Three ions each hold a single electron. For each one, the electron is given a trial wavefunction of Gaussian form, $r^l e^{-ar^2}$ times an angular part, and its mean energy is calculated as the exponent $a$ varies. A larger $a$ means a more compact electron cloud. The angular momentum quantum number $l$ is the same for all three.

One ion is labelled: B⁴⁺, with nuclear charge $Z = 5$. Find from the curves:

1. which elements ions P and Q are;
2. the value of $l$, which is written nowhere on the plot.

You need one relation. Squeezing the cloud raises the kinetic energy in proportion to $a$, while the attraction to the nucleus deepens only as $\sqrt{a}$:

$$E(a) = t\,a - Z k\sqrt{a}, \qquad t = \frac{2l+3}{2}.$$

The constant $k$ depends on $l$ but not on the ion. The black dots mark exponents chosen for a larger calculation on B⁴⁺ and aren't needed here.

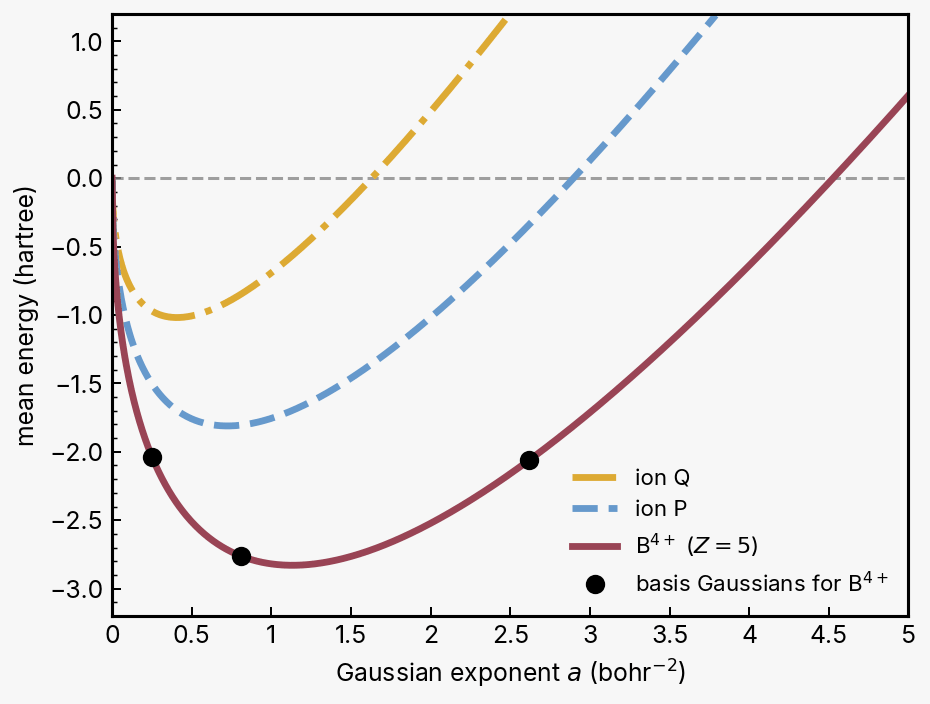

**The elements.** Look at where each curve climbs back through the grey dashed line. There the two terms cancel, so $\sqrt{a_0} = Zk/t$: the crossing point $a_0$ grows as $Z^2$. The dark red curve crosses near 4.5 bohr⁻² and the light blue one near 2.9, so

$$Z_P \approx 5\sqrt{2.9/4.5} \approx 4.0.$$

Ion P is Be³⁺. Read the yellow crossing and treat it the same way: the result falls close enough to a whole number to settle Q as Li²⁺. The depths of the minima also scale as $Z^2$, so they provide a second reading of each charge.

**The angular momentum.** Ratios between curves reveal $Z$ but cancel everything the ions share. To find $l$, compare two features of the *same* curve. The minimum lies at $a_0/4$, and its energy is $E_{\min} = -t\,a_0/4$. Both $Z$ and $k$ have dropped out, leaving

$$t = \frac{4\,|E_{\min}|}{a_0}.$$

Take the depth of the dark red minimum from the vertical axis and divide by its crossing point. Four times that quotient is about 2.5 hartree·bohr². An s electron would require 1.5 and a d electron 3.5, so $l = 1$: these are p electrons. The other two curves give the same value, as they must.

**What the answer implies.** The curves therefore describe the lowest p state, 2p, rather than the 1s ground state of these ions. The exact 2p energy is $-Z^2/8$ hartree, or $-3.125$ for B⁴⁺, and the dark red minimum stays above it. Since the exact energy and the best single-Gaussian energy both scale as $Z^2$, one Gaussian recovers the same fraction of the 2p energy, about 91%, in all three ions. A heavier nucleus shrinks the orbital without making its shape any easier or harder for a Gaussian to imitate.